# How often does suddenly ionising a donor flip its nuclear spin?

## Question

I am working with a model of a $^{31}$P donor in silicon: one bound electron with spin $S=1/2$, one nucleus with spin $I=1/2$, and an isotropic hyperfine coupling between them. The static field points along $z$. My data are:

- magnetic field: $B$ = 0.1 T
- hyperfine coupling (assumed): $A$ = 120 MHz
- electron g-factor (assumed): $g$ = 2
- nuclear gyromagnetic ratio in frequency units (assumed): $\gamma_n$ = 17 MHz/T

Single arrows denote the electron spin and double arrows the nuclear spin. I prepare the energy eigenstate that becomes $|{\downarrow\Uparrow}\rangle$ when $A\to0$ at fixed $B$. Then the electron is suddenly removed to a reservoir. The removal has the same amplitude for both electron spins and does not act on the nucleus. Nobody records the spin of the departed electron.

1. What is the probability of finding the nucleus in $\Downarrow$ afterwards, i.e. flipped?
2. By what fraction does the high-field formula miss this probability?
3. What field brings the flip probability down to 10⁻⁶?

I am also puzzled by the mechanism. If the removal does not touch the nucleus, where does the flip come from?

## Answer

The flip comes from the state you prepared. The hyperfine coupling mixes some $|{\uparrow\Downarrow}\rangle$ into it, and sudden ionisation leaves the nucleus with the populations it already had. So the task is to find the weight of that admixture.

### The mixed eigenstate

Divide the Hamiltonian by Planck's constant, so that every term is a frequency:

$$
\frac{H}{h}=\gamma_e B S_z-\gamma_n B I_z+A\,\mathbf S\cdot\mathbf I,
\qquad \gamma_e=\frac{g\mu_B}{h}.
$$

The spin operators are dimensionless, and $\gamma_e$, $\gamma_n$ and $A$ are positive. The opposite signs of the Zeeman terms express the opposite directions of the two magnetic moments relative to their spins.

Now expand the coupling:

$$
\mathbf S\cdot\mathbf I=S_zI_z+\tfrac12\left(S_+I_-+S_-I_+\right).
$$

The second term exchanges $|{\uparrow\Downarrow}\rangle$ and $|{\downarrow\Uparrow}\rangle$ with matrix element $A/2$. Since $S_z+I_z$ is conserved, these two states do not mix with the parallel ones. In the order $|{\uparrow\Downarrow}\rangle,\ |{\downarrow\Uparrow}\rangle$, their block is

$$
\frac{H_{\rm anti}}{h}=-\frac A4\,\mathbb 1+\frac12
\begin{pmatrix}\Delta&A\\A&-\Delta\end{pmatrix},
\qquad \Delta=(\gamma_e+\gamma_n)B.
$$

The gyromagnetic ratios add because, from $|{\downarrow\Uparrow}\rangle$ to $|{\uparrow\Downarrow}\rangle$, $S_z$ rises by 1 while $I_z$ falls by 1, and their Zeeman terms have opposite signs.

Define $\Omega=\sqrt{\Delta^2+A^2}$ and an angle $x$ between $0$ and $\pi/2$ by

$$
\tan x=\frac A\Delta=\frac{A}{(\gamma_e+\gamma_n)B}.
$$

Then $\Delta=\Omega\cos x$ and $A=\Omega\sin x$. The eigenfrequencies are $-A/4\pm\Omega/2$, and the lower one belongs to

$$
|\psi_-\rangle=\cos\frac x2\,|{\downarrow\Uparrow}\rangle
-\sin\frac x2\,|{\uparrow\Downarrow}\rangle .
$$

For $A\to0$ the angle vanishes and this becomes $|{\downarrow\Uparrow}\rangle$, so it is the state you prepared.

### What the removal does

Removal carries each electron spin state into the reservoir and leaves the nuclear factor alone. The two reservoir spin states are orthogonal, so tracing over the electron removes the cross terms:

$$
\rho_n=\cos^2\frac x2\,|{\Uparrow}\rangle\langle{\Uparrow}|
+\sin^2\frac x2\,|{\Downarrow}\rangle\langle{\Downarrow}| .
$$

The remaining nuclear Hamiltonian, $-h\gamma_nBI_z$, keeps these populations constant. The flip probability is therefore

$$
\boxed{p=\sin^2\frac x2=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+A^2}}\right)}
$$

This also settles your puzzle. The mean nuclear spin is $\langle I_z\rangle=\tfrac12\cos x$ both before and after the removal. "Flipped" compares the outcome with the label $\Uparrow$, which the eigenstate carries fully in the limit $x\to0$.

### 1. Flip probability at your field

The electron gyromagnetic ratio is

$\gamma_e=g\mu_B/h$ = 27992 MHz/T.

The Zeeman difference between the antiparallel states is

$\Delta$ = (27992 MHz/T + 17 MHz/T) × 0.1 T = 2800.9 MHz.

The mixing angle follows from

$\tan x$ = 120 MHz / 2800.9 MHz = 0.04284, so $x$ = 0.04282 rad.

Hence

**$p=\sin^2(x/2)$ = 4.582 × 10⁻⁴.**

If you prepare the same eigenstate anew before each ionisation, the trials are independent, and the mean number of ionisations up to and including the first flip is $1/p$ = 2180.

"Sudden" can be given a time scale. Suppose the coupling falls from $A$ to zero during a time $\tau$. The splitting of the antiparallel pair stays at or below $\Omega$, so the relative phase gained is at most $2\pi\Omega\tau$. The sudden result needs this phase to be small, i.e. $\tau\ll1/(2\pi\Omega)$ = 56.8 ps.

In the opposite limit, $A$ is lowered slowly to zero before the electron leaves. The splitting never falls below $\Delta$, so by the adiabatic theorem the state follows $|\psi_-\rangle$ to $|{\downarrow\Uparrow}\rangle$, and the flip probability tends to zero.

### 2. The high-field formula

For $A\ll\Delta$ we have $x\simeq A/\Delta$ and $\sin^2(x/2)\simeq x^2/4$, which gives

$$
p_{\rm hf}=\frac{A^2}{4(\gamma_e+\gamma_n)^2B^2}.
$$

With your data,

$p_{\rm hf}$ = (120 MHz)² / [4 × (2800.9 MHz)²] = 4.589 × 10⁻⁴.

To compare it with the full expression, use $p_{\rm hf}=\tfrac14\tan^2x$ and $p=\tfrac12(1-\cos x)$:

$$
\frac{p_{\rm hf}}{p}=\frac{1+\cos x}{2\cos^2x}>1
\qquad (0<x<\pi/2).
$$

The high-field formula thus overestimates the flip probability. **At your field the excess is 0.14 percent of $p$.**

### 3. Field for the target probability

From $p=\sin^2(x/2)$ we get $\cos x=1-2p$ and $\sin x=2\sqrt{p(1-p)}$. Since $\Delta/A=\cos x/\sin x$,

$$
B=\frac{A}{\gamma_e+\gamma_n}\,\frac{1-2p}{2\sqrt{p(1-p)}} .
$$

The first factor is a field:

$A/(\gamma_e+\gamma_n)$ = 120 MHz / (28009 MHz/T) = 4.28 mT.

The second factor is dimensionless and equals 500.0 for $p$ = 10⁻⁶. Therefore

**$B$ = 4.28 mT × 500.0 = 2.14 T.**

Raising $B$ lowers $x$ and with it $p$, so this is the smallest field that meets your target in this model.

The full flip probability and the high-field formula run together at high field and separate towards low field, where the formula rises far above the full result. The full curve meets your target of 10⁻⁶ at 2.14 T, where the two marked lines cross. Both probabilities are plotted against $B$, with $A$ = 120 MHz, $g$ = 2 and $\gamma_n$ = 17 MHz/T held fixed.

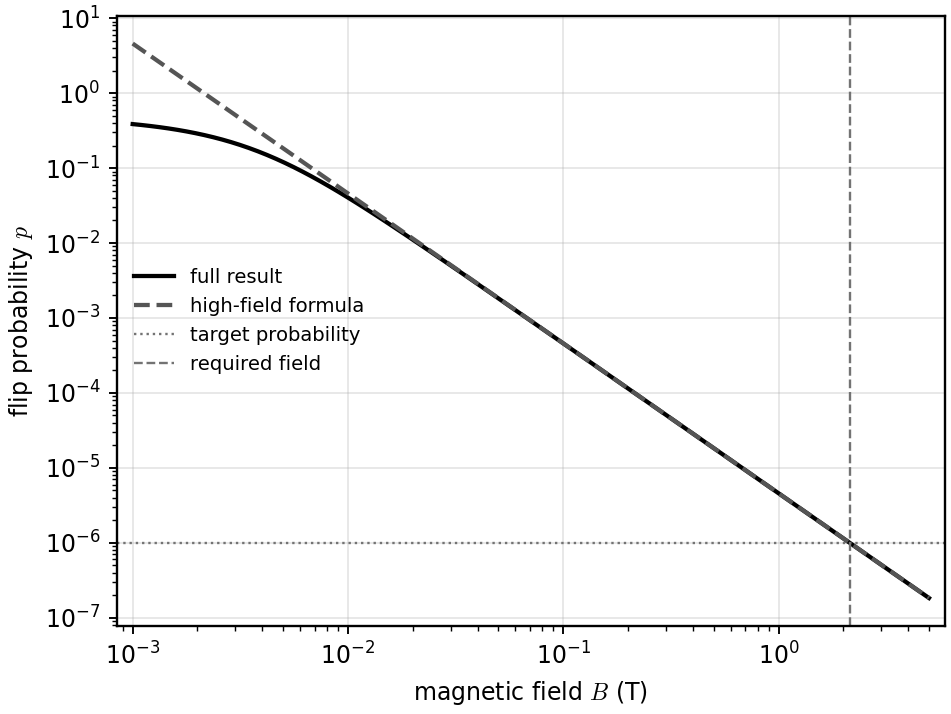

